# Oxide removal through a growing fluorosilicate layer

**Lecturer:** A silicon wafer must lose its oxide film before epitaxy. We expose it to HF and NH₃ and take the reaction to be

$$\mathrm{SiO_2+6\,HF+2\,NH_3\to(NH_4)_2SiF_6+2\,H_2O}.$$

Our premises are these. The film is planar, and some oxide remains throughout. The salt forms at the salt–oxide interface, has a fixed density, and none of it is lost during the exposure. Ammonia is plentiful at the interface, and water leaves without hindering the reaction, so HF alone sets the rate.

## Problem 1: From consumed HF to thicknesses

**Lecturer:** Let $y$ be the removed oxide thickness and $s$ the salt thickness, both zero at $t=0$. The oxide holds $n_\mathrm{ox}$ SiO₂ units per volume and the salt $n_s$ formula units per volume. The interface consumes $J$ HF molecules per area and time. Find $s(y)$ and $dy/dt$.

### Solution

**Lecturer:** Each SiO₂ unit leaves one salt unit, so silicon conservation per area gives

$$n_\mathrm{ox}\,y=n_s\,s,\qquad s=r\,y,\qquad r=\frac{n_\mathrm{ox}}{n_s}.$$

**Student:** The oxide surface was at height zero, and the salt sticks out above it. Shouldn't HF have to cross only the part that sticks out?

**Lecturer:** The interface has moved down by $y$, and the salt fills that space too. The outer surface stands $(r-1)y$ above the original oxide surface. The path from the outer surface to the oxide is therefore $(r-1)y+y=ry$.

For the speed, removing a thickness $dy$ uses $m\,n_\mathrm{ox}\,dy$ HF molecules per area, with $m=6$ from the reaction equation. Hence

$$\frac{dy}{dt}=\frac{J}{m\,n_\mathrm{ox}}.$$

## Problem 2: Speed at a given salt thickness

**Lecturer:** HF has a fixed concentration $c_0$ just inside the outer salt surface and a concentration $c_i$ at the oxide. It diffuses through the salt with constant diffusivity $D$. The interface consumes HF at the rate $J=\kappa c_i$, where $\kappa$ is a constant with the dimension of a speed. Take the concentration profile as steady at each salt thickness, and find $dy/dt$ as a function of $y$.

### Solution

**Student:** Why not set $c_i=0$? The oxide eats whatever arrives.

**Lecturer:** With $c_i=0$ the rate $\kappa c_i$ would vanish for any finite $\kappa$. We have to let the interface find its own concentration. A steady profile without reaction inside the salt is linear, so the arriving flux equals the consumed flux when

$$D\,\frac{c_0-c_i}{s}=\kappa c_i .$$

Solving for $c_i$ gives

$$c_i=\frac{c_0}{1+\kappa s/D},\qquad J=\kappa c_i=\frac{c_0}{1/\kappa+s/D}.$$

The two terms in the last denominator are resistances in series, one for reaction and one for diffusion. Divide $J$ by $m\,n_\mathrm{ox}$, put $s=ry$, and define

$$k=\frac{\kappa c_0}{m\,n_\mathrm{ox}},\qquad B=\frac{D c_0}{m\,n_\mathrm{ox}}.$$

The removal speed becomes

$$\frac{dy}{dt}=\frac{1}{1/k+r y/B}.$$

At $y=0$ it equals $k$, so $k$ is the initial removal speed.

## Problem 3: Is the steady profile consistent?

**Student:** I object to "steady". The salt grows, so some HF must stay behind to fill the new salt. You have counted none of it.

**Lecturer:** Then let us count it. Using the profile of Problem 2, bound the rate at which dissolved HF accumulates, relative to the rate at which the reaction consumes HF.

### Solution

**Lecturer:** Write $L=D/\kappa$, which is a length. The linear profile stores, per area,

$$N=\frac{s\,(c_0+c_i)}{2}=\frac{c_0 s}{2}\left(1+\frac{1}{1+s/L}\right).$$

Its growth with salt thickness is

$$\frac{dN}{ds}=\frac{c_0}{2}\left[1+\frac{1}{(1+s/L)^2}\right]\le c_0 .$$

Meanwhile, growing the salt by $ds$ consumes $m\,n_s\,ds$ HF molecules per area. The ratio of accumulation to consumption is therefore at most

$$\frac{c_0}{m\,n_s}.$$

**Student:** That is a formula. Is it small?

**Lecturer:** For a model layer, assume $c_0$ = 10¹⁸ cm⁻³ and $n_s$ = 7 × 10²¹ cm⁻³. The bound is then 2.4 × 10⁻⁵. On the steady profile, the flux entering the salt and the flux consumed at the oxide differ by no more than this fraction of the consumed flux. We neglect that difference from here on.

## Problem 4: The linear-parabolic law

**Lecturer:** Integrate the speed from $y=0$ at $t=0$. Then solve for $y(t)$ and find its limits at short and long times.

### Solution

**Student:** I can skip the integral. I put the final salt thickness into the resistance and multiply by the removed thickness. That gives $t=y/k+ry^2/B$.

**Lecturer:** That charges every layer of oxide with the full final salt thickness. The first layer was removed with no salt above it. Separating variables charges each layer with the salt present at its own removal:

$$t=\int_0^y\left(\frac1k+\frac{r u}{B}\right)du .$$

The result is

$$\boxed{\frac{y}{k}+\frac{r y^2}{2B}=t}$$

Your shortcut doubles the diffusion term, because the salt thickness averaged over the removed oxide is half the final one.

**Student:** And the other way round, from time to thickness?

**Lecturer:** The law is a quadratic equation in $y$. Its nonnegative root is

$$y(t)=\frac{B}{rk}\left(\sqrt{1+\frac{2rk^2t}{B}}-1\right).$$

For $t\to0$ the ratio $y/t$ tends to $k$, which is the linear regime. For $t\to\infty$ the ratio $y/\sqrt t$ tends to $\sqrt{2B/r}$, which is the parabolic regime.

## Problem 5: What makes an exposure long?

**Student:** So for a long exposure I just use the square root.

**Lecturer:** First say what "long" is measured against. Rewrite the law for the salt thickness $s$. Find where the two time terms are equal, and find the local growth exponent $p=d\ln s/d\ln t$.

### Solution

**Lecturer:** The definitions of $k$ and $B$ give $B/k=D/\kappa=L$, the length from Problem 3. With $y=s/r$ the law reads

$$t=\frac{1}{rk}\left(s+\frac{s^2}{2L}\right).$$

The ratio of the parabolic term to the linear term is $s/(2L)$. The terms are equal at $s=2L$, while the two resistances of Problem 2 are already equal at $s=L$.

**Student:** Why are there two different crossover thicknesses?

**Lecturer:** The resistances describe the speed at this moment. The time terms add up the whole history, including the early part with thin salt. Now differentiate:

$$\frac{d\ln t}{d\ln s}=\frac{1+s/L}{1+s/(2L)},\qquad p=\frac{1+s/(2L)}{1+s/L}=\frac12+\frac{1}{2(1+s/L)} .$$

The exponent falls steadily from 1 at $s=0$ towards $1/2$ as $s/L$ grows. A long exposure in the parabolic sense means $s\gg 2L$, whatever the clock shows.

**Student:** Then I raise the HF pressure until $c_0$ doubles. More HF gets through, so diffusion should matter less.

**Lecturer:** Both $k$ and $B$ are proportional to $c_0$. With $D$ and $\kappa$ unchanged, doubling $c_0$ halves the time to any given thickness. It leaves $L=D/\kappa$ alone, so the two terms keep their shares of the time.

## Problem 6: An exposure that leaves 20 nm of salt

**Lecturer:** A long exposure has produced an ammonium fluorosilicate layer of 20 nm. Keep the assumed $c_0$ and $n_s$ of Problem 3, and assume three more parameters for the model:

| Assumed parameter | Value |
|---|---|
| $n_\mathrm{ox}$ | 2.2 × 10²² cm⁻³ |
| $D$ | 10⁻⁹ cm²/s |
| $\kappa$ | 2 × 10⁻³ cm/s |

Find the removed oxide thickness, the exposure time and the final removal speed. Then predict the salt thickness after twice the exposure.

### Solution

**Lecturer:** Start with the bookkeeping. The thickness ratio is $r=n_\mathrm{ox}/n_s$ = 3.14, so the removed oxide is $y=s/r$ = 6.36 nm. The outer salt surface stands 13.6 nm above the original oxide surface.

**Student:** So I have the oxide loss without any kinetics?

**Lecturer:** Yes, because it follows from silicon conservation. The time needs the kinetic constants:

- $k=\kappa c_0/(m\,n_\mathrm{ox})$ = 0.152 nm/s
- $B=Dc_0/(m\,n_\mathrm{ox})$ = 0.758 nm²/s
- $L=B/k$ = 5 nm

The two terms of the law are

- linear: $y/k$ = 42 s
- parabolic: $ry^2/(2B)$ = 84 s

Their sum is the exposure time, $t$ = 126 s.

**Student:** The parabolic term is the larger one. I said long exposure, so I drop the linear term.

**Lecturer:** Then you predict 84 s instead of 126 s, which is too short by 33.3 percent. The local exponent at this thickness is $p$ = 0.600, compared with $1/2$ for a pure square root.

**Student:** But the reaction has slowed down a lot by now, hasn't it?

**Lecturer:** The final speed is $k/(1+s/L)$ = 0.0303 nm/s, which is 20 percent of the initial speed. Diffusion provides most of the resistance at the end, yet the early, reaction-controlled part still counts in the total time.

**Student:** Then let me test the law on the next step. If I double the exposure, a pure square root gives 28.3 nm of salt, and a straight line gives 40 nm.

**Lecturer:** Multiply the root of Problem 4 by $r$ and use $B=kL$:

$$s(t)=L\left(\sqrt{1+\frac{2rkt}{L}}-1\right).$$

At twice the exposure, 252 s, this gives 30 nm of salt. The value lies between your two estimates. The removed oxide is then 9.55 nm, so the starting film must be thicker than that for the prediction to apply.

The full law is compared here with its linear and parabolic limits, as salt thickness against exposure time, with $c_0$ = 10¹⁸ cm⁻³, $n_s$ = 7 × 10²¹ cm⁻³, $n_\mathrm{ox}$ = 2.2 × 10²² cm⁻³, $D$ = 10⁻⁹ cm²/s and $\kappa$ = 2 × 10⁻³ cm/s held fixed. The full curve stays below both limits, following the linear one at short times and approaching the parabolic one at long times. At the marked exposure of 126 s, the parabolic limit would give 24.5 nm of salt instead of 20 nm.

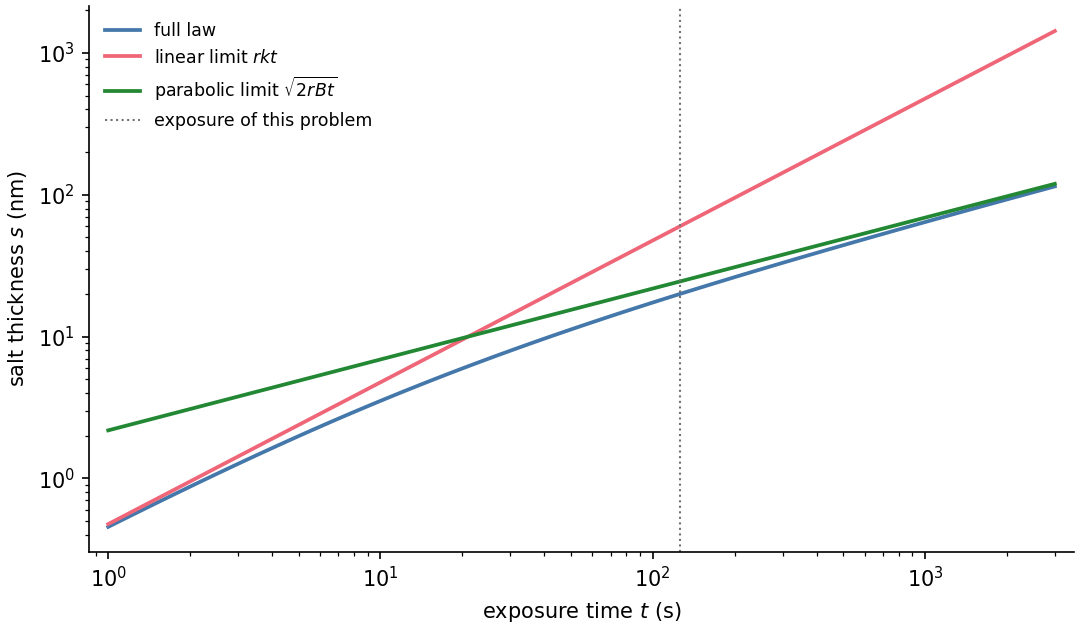

**Student:** So the second half of the exposure removes less oxide than the first.

**Lecturer:** It removes 3.18 nm, against 6.36 nm in the first half. These times and speeds belong to the model with its assumed parameters. The relation behind them, $y/k+ry^2/(2B)=t$, follows for any constant $k$, $B$ and $r$ under the premises we set out.